Natural convection on a vertical plate at Pr = 20: a wrong attempt and its repair

The wrong attempt

Lecturer: The heat flow in this first attempt is wrong, and we shall find the line that spoils it. Begin with the premises.

Student: One face of a power module is an isothermal vertical plate of height L = 50 mm and width W = 100 mm. It is ΔT = 40 K warmer than a large bath of dielectric liquid at rest, with Prandtl number Pr = ν/α = 20. For a model liquid I assume a kinematic viscosity ν = 2 mm²/s, a conductivity k = 0.15 W/(m K) and an expansion coefficient β = 0.001 K⁻¹. The thermal diffusivity is α = k/C, with C the heat capacity per volume, and g = 9.81 m/s².

The flow is steady, laminar, two-dimensional and single-phase. It obeys the Boussinesq boundary-layer equations with constant properties and no viscous heating. The coordinate x runs upward from the lower edge and y outward from the wall. The upward velocity is u, and θ is the excess temperature over the bath divided by ΔT. With h the local heat transfer coefficient, Nu_x = hx/k and Gr_x = gβΔT x³/ν². At the top edge Gr_L = 1.23 × 10⁷.

Lecturer: And your steps?

Student: I take the profiles

u = U(x) η(1 − η)², with η = y/δ,
θ = (1 − y/δ_T)².   (1)

Here u is zero beyond the velocity thickness δ, and θ is zero beyond the thermal thickness δ_T. From the Squire–Eckert integral method I quote

δ = x [240 (Pr + 20/21)/(Pr² Gr_x)]^(1/4),
U = 80αx/δ².   (2)

At the top edge δ = 1.59 mm. Momentum diffuses faster than heat in this liquid, so I thin the thermal layer by an assumed ratio borrowed from forced flow:

δ_T = rδ, with r = Pr^(−1/3) = 0.368 and δ from (2).   (3, wrong)

Fourier's law at the wall gives h = 2k/δ_T, hence

Nu_x = 0.508 Pr^(5/6) (0.952 + Pr)^(−1/4) Gr_x^(1/4).   (4, wrong)

Since h varies as x^(−1/4), its mean over the height is 4/3 of its value at the top edge. The face then sheds Q_wall = (4/3) Nu_L kWΔT = 136 W.

The symptom

Lecturer: Test that wrong answer against energy conservation. In a steady state, the heat leaving the wall must be carried past the top edge by the liquid. How much does your flow carry?

Student: It carries Q_flow = C W ΔT ∫uθ dy = C W ΔT Uδ J, evaluated at x = L. For 0 < r ≤ 1,

J = ∫₀ʳ η(1 − η)²(1 − η/r)² dη = r²p/60,
where p = 5 − 4r + r².   (5)

That makes Q_flow = 12.5 W. But couldn't the rest be conducted sideways into the bath?

Lecturer: Your θ and its slope both vanish at y = δ_T, so no heat crosses the outer edge. Compare the two expressions, with δ taken at the top:

Q_wall = (8/3) kWΔT L/(rδ),
Q_flow = 80 J kWΔT L/δ,
Q_flow/Q_wall = r³p/2 = 0.0916.   (6)

The derivative of r³p is r²(15 − 16r + 5r²), which is positive for r > 0. The ratio (6) therefore rises with r and reaches 1 at r = 1. With the flow (2), any thinner thermal layer violates the energy balance.

The faulty line

Student: Yet I copied (2) correctly.

Lecturer: The fault is in (3). Equations (2) solve the momentum and energy balances under the assumption δ_T = δ, so that δ is already the thermal thickness. By shrinking δ_T afterwards you steepened the wall gradient and narrowed the warm stream that removes the heat. You also kept a velocity that was driven by the buoyancy of the full warm layer.

The mended derivation

Student: Then I want to see where the equality enters.

Lecturer: Keep r as a constant with 0 < r ≤ 1 from the start. Integrating the boundary-layer equations across the layer, with continuity and an impermeable no-slip wall, gives

d/dx ∫u² dy = gβΔT ∫θ dy − ν (∂u/∂y)₀,
d/dx ∫uθ dy = −α (∂θ/∂y)₀.   (7)

The subscript 0 marks the wall. For the profiles (1), ∫u² dy = U²δ/105 and ∫θ dy = rδ/3, and the wall slopes of u and θ are U/δ and −2/(rδ). Thus

d/dx (U²δ/105) = gβΔT rδ/3 − νU/δ,
d/dx (JUδ) = 2α/(rδ).   (8)

Student: I try U = Axᵐ and δ = Bxⁿ. Matching powers requires 2m + n − 1 = n = m − n and m + n − 1 = −n, so m = 1/2 and n = 1/4. What remains is

A²B/84 = gβΔT rB/3 − νA/B,
(3/4) JAB = 2α/(rB).

The second equation gives A, and the first then gives B:

A = Kα/B², with K = 160/(r³p),
B⁴ = 3Kα² (Pr + K/84)/(r gβΔT).   (9)

Lecturer: So both δ and U depend on r, which your attempt ignored. Inserting (9) in Nu_x = 2x/(rδ) yields

Nu_x = (p/30)^(1/4) Pr^(1/2) (Pr + K/84)^(−1/4) Gr_x^(1/4).   (10)

Now impose equal thicknesses. With r = 1 we have p = 2 and K = 80, and (9) becomes your quoted (2). Equation (10) becomes the Squire–Eckert law,

Nu_x = 0.508 Pr^(1/2) (0.952 + Pr)^(−1/4) Gr_x^(1/4),   (11)

whose constants are 15^(−1/4) and 20/21. The plate average is

h_mean = (1/L) ∫₀ᴸ h(L) (x/L)^(−1/4) dx = (4/3) h(L),

so h_mean L/k = (4/3) Nu_L. Your averaging step stands.

The size of the error

Student: For the model liquid, (11) gives Nu_L = 62.9, h_mean = 251 W/(m² K) and a heat flow of 50.3 W. The liquid now carries that same amount past the top edge. My wrong line (4) gave Nu_L = 171 and 136 W.

Lecturer: Dividing (4) by (11) shows that you were too high by the factor Pr^(1/3) = 2.71, an excess of 171 percent. At constant properties the heat flow grows as ΔT^(5/4). If the face had to shed your 136 W, law (11) would put it 88.9 K above the bath instead of 40 K.

Student: I still object. Equal thickness is an assumption too. Why should it count for more than my ratio?

Lecturer: It is an assumption: the two balances fix U and δ and leave r free. You may choose your ratio, provided it enters both balances. Put r = 0.368 into (9) and (10).

Student: At the top edge I get δ = 4.07 mm and δ_T = 1.50 mm, where the equal-thickness solution has 1.59 mm for both. Then Nu_L = 66.6 and the heat flow is 53.3 W, which is 6.0 percent above the Squire–Eckert value.

Lecturer: Used consistently, your ratio mainly widens the velocity layer and thins the thermal layer little. The upward volume flow, WUδ/12, changes by a factor of 4.26. Between these two choices of r, the width and volume flow of the stream depend far more on the assumption than the heat flow does.

Student: Could some other ratio rescue my first answer?

Lecturer: Not with these profiles. For 0 < r ≤ 1 we have p < 5 and K > 0, so (10) implies

Nu_x < (Pr Gr_x/6)^(1/4).

For this plate and model liquid the heat flow stays below 64.0 W for every such ratio, and your 136 W lies above that bound.

How does the heat flow depend on the choice of r? For the same plate and liquid at Pr = 20 and ΔT = 40 K, the plot shows that Q_wall and Q_flow from (6), which keep the flow (2), agree only at r = 1 and move apart as r falls. With r in both balances, (10) gives a single heat flow that changes little over the plotted range and stays below the bound.

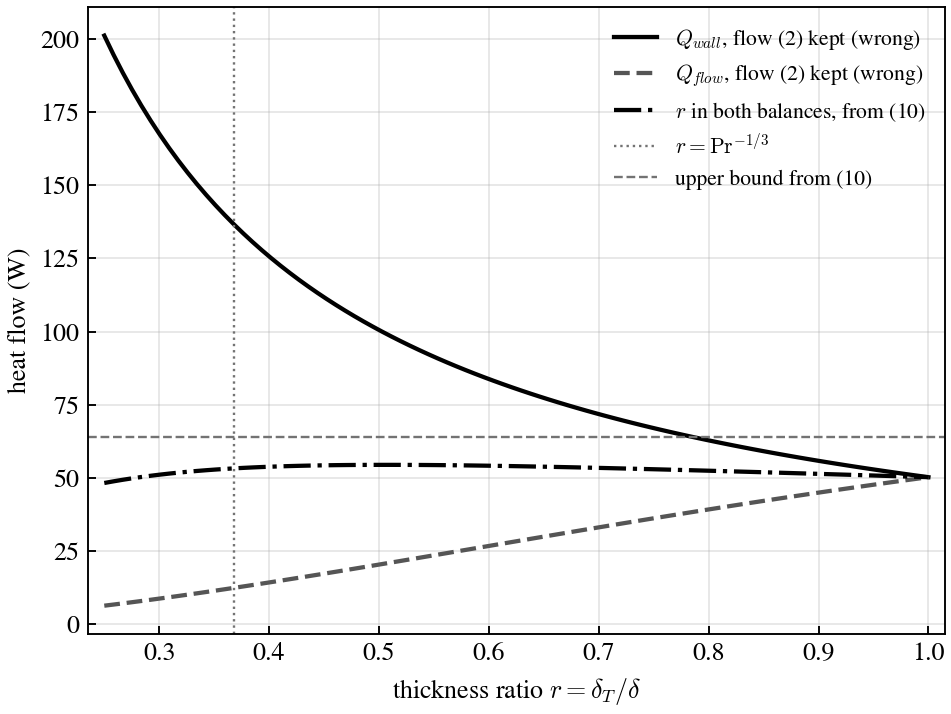

